Hydrogen form factor, fresh plot. The exact $f_H=(1+q^2/4)^{-2}$ (nonrelativistic ground state, fixed point nucleus) has only one scale, $q=2$ bohr⁻¹. I wanted to know how far from it each limiting form can be trusted: $1-q^2/2$ below, $16/q^4$ above. In (c), follow the dotted 5 % line from blue to red. The two crossings are not placed evenly about $q=2$ on the log axis: the red one is much farther out.

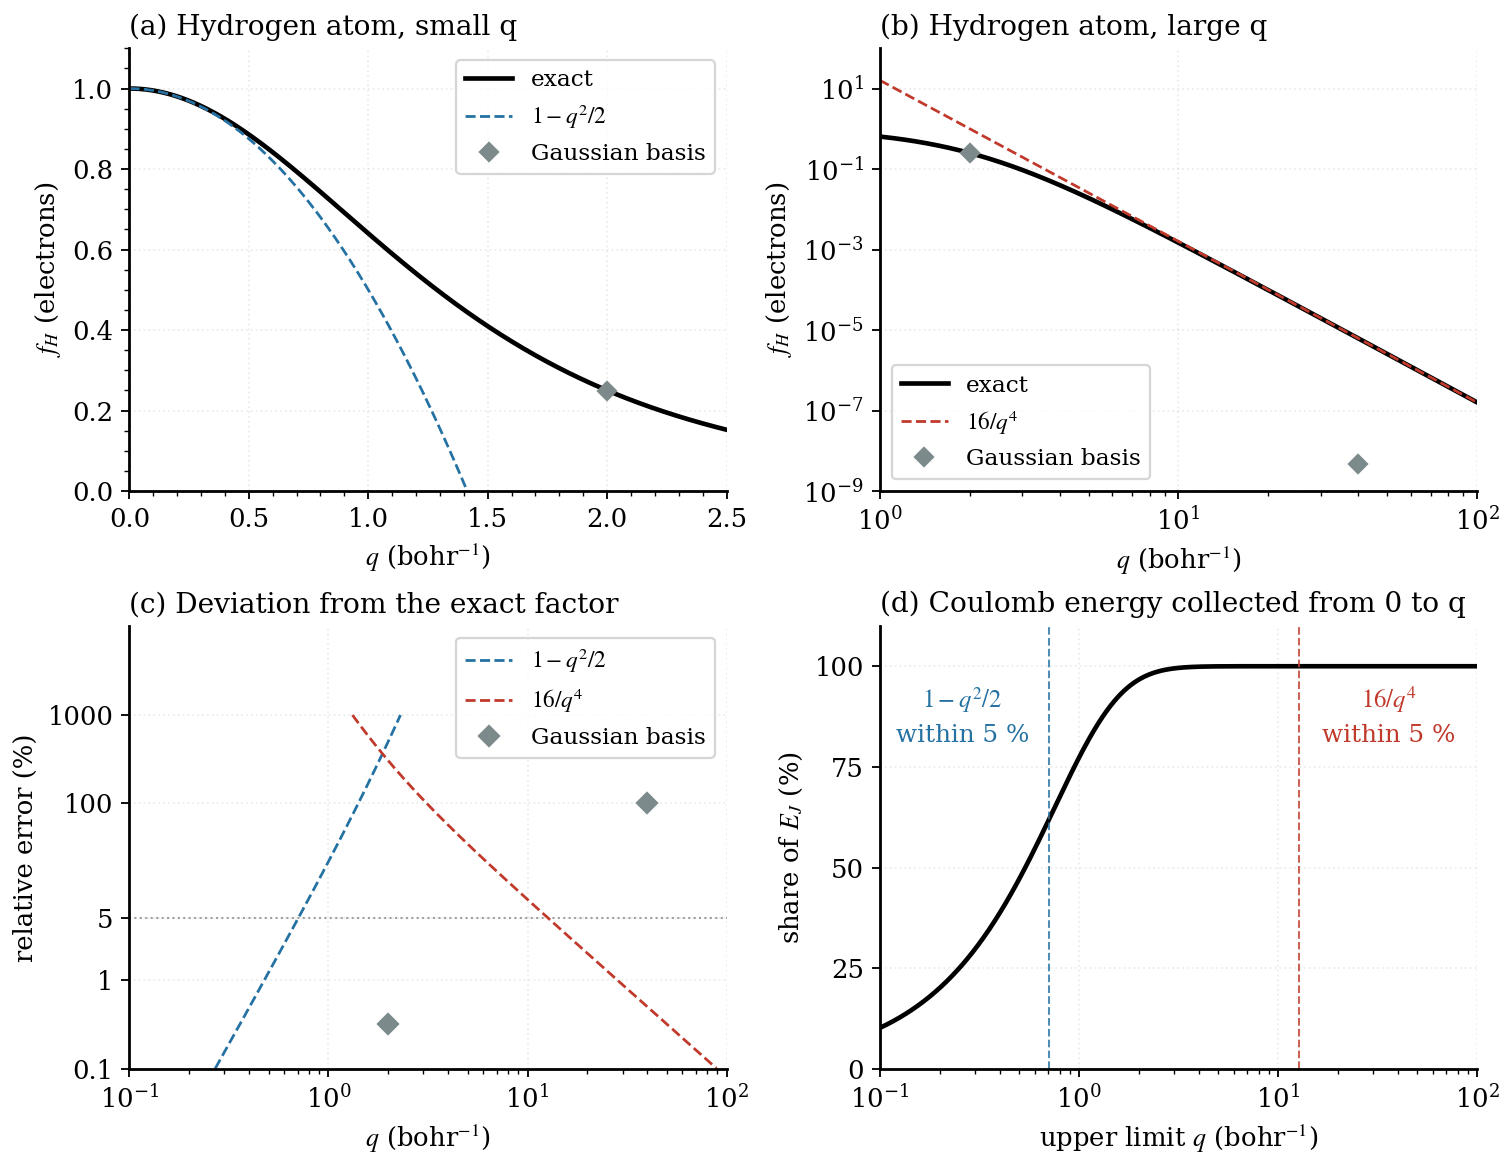

Crossings: blue near 0.7, red near 13. That is a factor of about 3 below the scale, but more than 6 above it.

Suspect: the first omitted terms. Relative to the exact factor, the leading errors are

$$\text{blue: } \tfrac{3}{16}q^4,\qquad \text{red: } \frac{8}{q^2}.$$

The small-$q$ form improves with the fourth power, the tail only with the second. If that is all, tightening the tolerance from 5 % to 1 % should move the blue limit inward by $5^{1/4}\approx1.5$ and the red limit outward by $\sqrt5\approx2.2$. So:

- blue: $0.7/1.5\approx0.47$
- red: $13\times2.2\approx29$

Checked against the 1 % gridline in (c): both crossings are where they should be, within reading accuracy.

What does this leave for use? Backscattered Mo Kα (0.711 Å) reaches $q=4\pi\times0.529/0.711=9.35$ bohr⁻¹. The red line is still above 5 % there, so the pure power law never becomes a 5 % formula in a Mo data set.

The blue range is narrow too, but (d) shows what it holds. The classical Coulomb self-energy of the density is $E_J=\frac1\pi\int_0^\infty f_H^2\,dq=\frac5{16}$ hartree, so low $q$ counts heavily. Putting the parabola into the integral up to 0.70:

$$\frac{16}{5\pi}\left[q-\frac{q^3}{3}+\frac{q^5}{20}\right]_{q=0.70}=\frac{16}{5\pi}\,(0.594)\approx0.605.$$

Now read the black curve where it meets the blue vertical. It stands only slightly higher, and on the side it should: in (a) the parabola runs below the exact factor. Most of the range has an error far smaller than the 5 % at its edge, so the integral comes out better than the endpoint.

To keep, for hydrogen at 5 %:

- $1-q^2/2$ for $q\lesssim0.7$ bohr⁻¹. Good enough for more than half of $E_J$.
- $16/q^4$ for $q\gtrsim13$ bohr⁻¹. Good for the cusp; for $E_J$ there is nothing visible left to collect.
- Between them, use the full expression.